# Reading the bare interaction from two response curves

Consider electrons in the lowest subband of a GaAs-like model wire, with a Gaussian transverse profile of radius $b=5$ nm. A weak static potential of wave vector $q$ has external amplitude $u_{\rm ext}$ and screened amplitude $u$. The density responds as $n_q=-\Pi(q)\,u$, where $\Pi$ is the response of non-interacting electrons. In the random-phase approximation,

$$\frac{u_{\rm ext}}{u}=1+V(q)\,\Pi(q).$$

The bare interaction $V(q)$ is not drawn, but the two panels together determine it. Start with the black dots, at $k_F$ and $2k_F$, where $k_F$ is the Fermi wave vector.

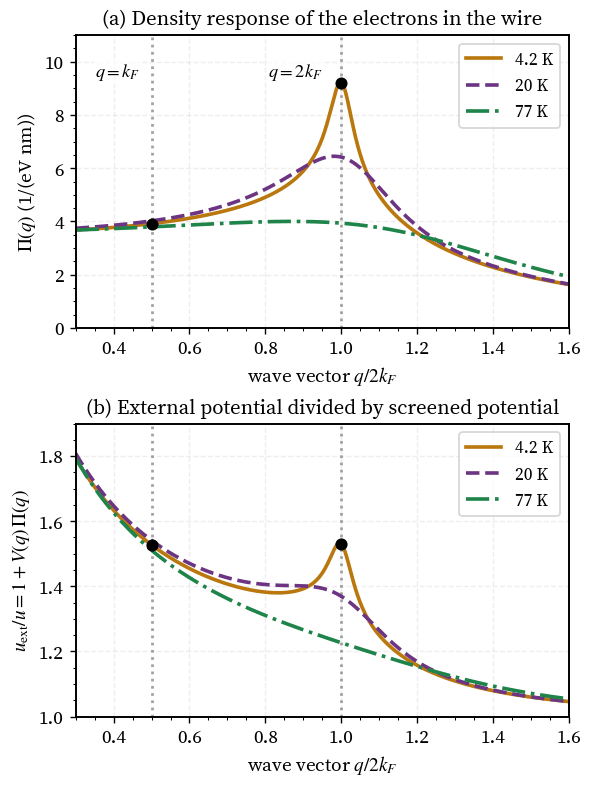

In (b) the dots lie at practically the same height, so the product $V\Pi$ is the same at both wave vectors. The ratio $V(k_F)/V(2k_F)$ is therefore the inverse ratio of the responses: divide the height of the right-hand dot in (a) by that of the left-hand one.

The 77 K curves provide a check, since $V$ does not depend on temperature. Here $\Pi$ is nearly the same at the two wave vectors, and the fall in (b) is mostly that of $V$ itself. The excess over 1 drops from about 0.51 to 0.23, a factor of 2.2; the slightly larger $\Pi$ at $2k_F$ raises this to about 2.3. The dots should give the same result within reading error.

A $1/q^2$ interaction would give 4. The smaller ratio belongs to a crossover: $qb$ is about 0.8 at $k_F$ and 1.6 at $2k_F$, between the logarithm of a thin wire and the $1/q^2$ tail produced by its finite width.

At 4.2 K, then, the $2k_F$ peak in $\Pi$ just offsets the weakening of $V$. This equality concerns the electrostatic potential only. Exchange, omitted here, can outweigh the screening at $2k_F$, so (b) does not supply a backscattering rate.